\section*{How far off can three coherent kernels be if the defocus was not recorded?}

\subsection*{Question}

I image a grating at the i-line wavelength of 365 nm, in air, with numerical aperture 0.5. The source is a uniform disc whose radius is $\sigma=$ 0.4 of the pupil radius. At wafer scale the mask has period $P=$ 3650 nm. Each period holds two clear slits of width $w=$ 730 nm on an opaque ground, with centres $P/2$ apart and a phase difference of $\pi$ between them.

The defocus $z$ was not recorded, but I know that $|z|$ is at most 2400 nm. I also lack the clear-field reading $A$ of the detector. I do have three readings of the aerial image, with $x$ measured from the centre of a slit:

\begin{center}
\begin{tabular}{lccc}
Position $x$ & $0$ & $P/8$ & $P/4$ \\
Reading (counts) & 1207 & 723 & 296 \\
Symbol & $F_0$ & $F_1$ & $F_2$
\end{tabular}
\end{center}

The values are made for this exercise and rounded to whole counts. Their errors are independent, with standard uncertainty $s=$ 3 counts each, rounding included. The detector is linear and has no offset.

I want to replace the full partially coherent image by the $K=3$ strongest coherent systems. What are $|z|$ and $A$, by how many counts can the three-term image be wrong at any $x$, and how uncertain is that limit?

\subsection*{Answer}

The readings fix $|z|$ and $A$. The defocus then fixes the fourth eigenvalue of the transmission cross coefficient (TCC) matrix, and this eigenvalue times the mean reading limits the error at every $x$.

\textbf{1. Model and passed orders.} I use scalar imaging, a thin mask, a paraxial defocus phase and no other aberration. Pupil coordinates are in units of the pupil radius, and the source weight $S$ integrates to 1. Define
\begin{equation}
q=\frac{\lambda}{P\,\mathrm{NA}},\qquad X=\frac{2\pi x}{P},\qquad \beta=\frac{\pi\,\mathrm{NA}^2 z}{\lambda},
\end{equation}
and let the pupil function be $p(\boldsymbol\rho)=e^{-i\beta\rho^2}$ for $\rho\le1$ and zero outside. Here $q=1/5$, so $\sigma=2q$.

The two slits have opposite sign, so the even orders vanish. The odd ones have amplitudes
\begin{equation}
M_k=\frac{2}{\pi k}\sin\frac{\pi k w}{P}.
\end{equation}
Since $w=P/5$, $M_{\pm5}=0$. Orders $\pm1$ and $\pm3$ pass for every source point, because $3q+\sigma=1$. Order $\pm7$ touches the pupil at a single source point, because $7q-\sigma=1$, and so carries no weight; higher orders miss the pupil. Four orders remain, with $m_1=M_{\pm1}=$ 0.3742 and $m_3=M_{\pm3}=$ 0.2018.

\textbf{2. The error bound.} With $a_k=M_k e^{ikX}$, the image relative to the clear field is
\begin{equation}
I=\int S(\mathbf s)\Big|\sum_k p(\mathbf s+kq\hat{\mathbf x})\,a_k\Big|^2d^2s=\sum_{k,l}T_{kl}\,a_k a_l^* ,
\end{equation}
\begin{equation}
T_{kl}=\int S(\mathbf s)\,p(\mathbf s+kq\hat{\mathbf x})\,p^*(\mathbf s+lq\hat{\mathbf x})\,d^2s .
\end{equation}
The matrix $T$ is Hermitian. It has no negative eigenvalue, since the first form of $I$ is non-negative for any $a_k$. Order the eigenvalues as $\lambda_1\ge\lambda_2\ge\dots$ and take orthonormal eigenvectors $\phi_j$. Then
\begin{equation}
I=\sum_j\lambda_j|b_j|^2,\qquad b_j=\sum_k\phi_{jk}a_k,\qquad \sum_j|b_j|^2=\sum_k|M_k|^2 .
\end{equation}
Let $I_K$ keep the first $K$ terms. Every dropped term is non-negative, and every dropped eigenvalue is at most $\lambda_{K+1}$. Hence, at every $x$,
\begin{equation}
0\le I-I_K\le\lambda_{K+1}\sum_k|M_k|^2 .
\end{equation}
All four orders pass completely, so $T_{kk}=1$ and the mean of $I$ over a period is $\sum_k|M_k|^2$. In counts, the limit for $K=3$ is therefore
\begin{equation}
B=\lambda_4\,\bar F,\qquad \bar F=A\sum_k|M_k|^2=2(m_1^2+m_3^2)A.
\end{equation}

\textbf{3. The matrix in one variable.} The defocus phases of two orders differ by $\beta[q^2(k^2-l^2)+2q(k-l)s_x]$. The average of the second part over the disc gives a Bessel function. Put
\begin{equation}
\theta=4|\beta| q\sigma,\qquad g_n=\frac{2J_1(n\theta)}{n\theta}.
\end{equation}
Because $\sigma=2q$, the phase $8|\beta|q^2$ between orders 3 and 1 also equals $\theta$. For $z\ge0$,
\begin{equation}
\begin{aligned}
T_{3,1}&=T_{-3,-1}=e^{-i\theta}g_1, & T_{3,-1}&=T_{-3,1}=e^{-i\theta}g_2,\\
T_{1,-1}&=g_1, & T_{3,-3}&=g_3 .
\end{aligned}
\end{equation}
Reversing $z$ conjugates $T$ and leaves the image below unchanged, so the data give $|z|$ and not its sign:
\begin{equation}
\begin{aligned}
I={}&2(m_1^2+m_3^2)+2g_1(m_1^2+2m_1m_3\cos\theta)\cos2X\\
&+4m_1m_3\,g_2\cos\theta\cos4X+2m_3^2\,g_3\cos6X .
\end{aligned}
\end{equation}

A diagonal unitary matrix removes the phases from $T$ without changing its eigenvalues. The rest splits into combinations even and odd under $k\to-k$. In the order $(3,1)$ the odd block is
\begin{equation}
\begin{pmatrix}1-g_3&g_1-g_2\\ g_1-g_2&1-g_1\end{pmatrix},
\end{equation}
with smaller eigenvalue
\begin{equation}
\lambda_4=1-\frac{g_1+g_3}{2}-\sqrt{\Big(\frac{g_1-g_3}{2}\Big)^2+(g_1-g_2)^2}.
\end{equation}
The full spectrum in step 4 confirms that this is the smallest of the four at the inferred defocus.

\textbf{4. Inversion.} At the three positions, $\cos2X$ is $1,0,-1$, $\cos4X$ is $1,-1,1$ and $\cos6X$ is $1,0,-1$. Two combinations separate the unknowns:
\begin{equation}
N=F_0-F_2,\qquad D=\tfrac12(F_0+F_2)+F_1,\qquad \bar F=\tfrac12D .
\end{equation}
Their ratio is free of $A$. With $r=m_3/m_1$,
\begin{equation}
\frac ND=R(\theta)=\frac{g_1(1+2r\cos\theta)+r^2g_3}{1+r^2}.
\end{equation}

The known limit on $|z|$ means $\theta\le$ 1.653. The derivative of $2J_1(t)/t$ is $-2J_2(t)/t$, and the first positive zero of $J_2$ is at 5.136, above $3\theta$ throughout this range. So $g_1$ and $g_3$ decrease. Both $g_1$ and $1+2r\cos\theta$ are positive and decreasing there, hence $R$ decreases and the root is unique.

The data give $N/D=$ 0.6178 and $\bar F=$ 737.25 counts. Solving for $\theta$ gives 1.478, and then
\begin{equation}
|z|=\frac{\lambda\theta}{4\pi\,\mathrm{NA}^2q\sigma},\qquad A=\frac{D}{4(m_1^2+m_3^2)} .
\end{equation}
The results are $|z|=$ 2147 nm and $A=$ 2039 counts. The four eigenvalues are 2.405, 1.336, 0.2498 and 0.00961, so $B=$ 7.08 counts.

\textbf{5. How the reading errors carry through.} To first order, independent errors of size $s$ give
\begin{equation}
\operatorname{var}N=s^2+s^2,\qquad \operatorname{var}D=\tfrac32s^2,\qquad \operatorname{cov}(N,D)=0 .
\end{equation}
Since $\delta R=(\delta N-R\,\delta D)/D$ and $\delta\theta=\delta R/R'$,
\begin{equation}
u(\theta)=\frac{s}{D|R'|}\sqrt{2+\tfrac32R^2},\qquad \frac{u(|z|)}{|z|}=\frac{u(\theta)}{\theta},\qquad \frac{u(A)}{A}=\frac sD\sqrt{\tfrac32}.
\end{equation}
The slope follows from $g_n'=-2J_2(n\theta)/\theta$:
\begin{equation}
R'=\frac{g_1'(1+2r\cos\theta)-2r\,g_1\sin\theta+r^2g_3'}{1+r^2}.
\end{equation}
Here $R'=$ −0.959, which gives standard uncertainties of 4.9 nm for $|z|$ and 5.1 counts for $A$.

For $\lambda_4$, write the odd eigenvector as $(-\kappa,1)/\sqrt{1+\kappa^2}$. The first row of the block gives $\kappa$, and the derivative of an eigenvalue is the expectation value of the differentiated block:
\begin{equation}
\kappa=\frac{g_1-g_2}{1-g_3-\lambda_4},\qquad
\lambda_4'=\frac{-g_1'-\kappa^2g_3'-2\kappa(g_1'-g_2')}{1+\kappa^2}.
\end{equation}
A small relative error in $|z|$ is multiplied by $\theta\lambda_4'/\lambda_4=$ 6.24 on its way into $\lambda_4$.

How strongly does the error limit of the three-term image depend on the defocus? The plot shows $B=\lambda_4\bar F$ against $|z|$, with the mean reading held at $\bar F=$ 737.25 counts and the optics and mask unchanged. The limit rises steeply at large defocus, from 7.08 counts at the inferred $|z|$ to 14.2 counts at the largest $|z|$ allowed, 2400 nm.

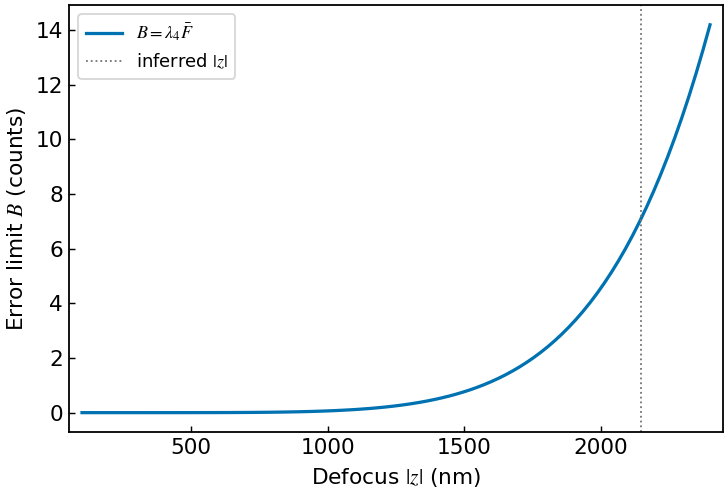

The errors of $\theta$ and $\bar F$ are correlated through $D$, so they must not be added as if independent. With $\Lambda=\lambda_4'/(\lambda_4R')$ and $B=\lambda_4D/2$,
\begin{equation}
\frac{\delta B}{B}=\Lambda\frac{\delta N}{D}+(1-\Lambda R)\frac{\delta D}{D},
\end{equation}
\begin{equation}
\frac{u(B)}{B}=\frac sD\sqrt{2\Lambda^2+\tfrac32(1-\Lambda R)^2}.
\end{equation}
This gives $u(B)=$ 0.11 counts.

\textbf{6. A check from the third degree of freedom.} Three readings and two unknowns leave one test. The combination $Q=\tfrac14(F_0+F_2-2F_1)$ isolates the $\cos4X$ term, for which the model predicts
\begin{equation}
Q=\tfrac12D\,H(\theta),\qquad H=\frac{2r\,g_2\cos\theta}{1+r^2}.
\end{equation}
The data give 14.25 counts and the fitted model 13.68 counts. The misfit $\Delta=Q-\tfrac12DH$ inherits errors from all three readings. With $c=H'/R'$, $v=H-cR$ and $\operatorname{cov}(Q,D)=-s^2/4$,
\begin{equation}
u(\Delta)=s\sqrt{\tfrac38+\tfrac12c^2+\tfrac38v^2+\tfrac14v}.
\end{equation}
This is 1.9 counts. The misfit is smaller, so the readings are consistent with the model.

\textbf{7. Where the missing intensity sits.} Four orders and $K=3$ leave one dropped term, so its profile can be written out:
\begin{equation}
\begin{aligned}
A(I-I_3)=\frac{2\lambda_4A}{1+\kappa^2}\big[&m_1^2\sin^2X+\kappa^2m_3^2\sin^23X\\
&-2\kappa m_1m_3\cos\theta\,\sin X\sin3X\big].
\end{aligned}
\end{equation}
At $x=0$ it vanishes, so the lower limit of the bound is reached. At the inferred $\theta$, both $\kappa$ and $\cos\theta$ are positive, and each of the three terms is largest at $X=\pi/2$. The greatest shortfall therefore lies at the dark position $x=P/4$ and amounts to 4.99 counts, below $B$ but above the uncertainty of one reading.

\textbf{Result.} The readings give $|z|=$ 2147 nm with standard uncertainty 4.9 nm, and $A=$ 2039 counts with standard uncertainty 5.1 counts. The three-term image never exceeds the full one, and falls short of it by at most $B=$ 7.08 counts, a limit with standard uncertainty 0.11 counts. These uncertainties come from the readings, with the wavelength, aperture, source and mask dimensions taken as known.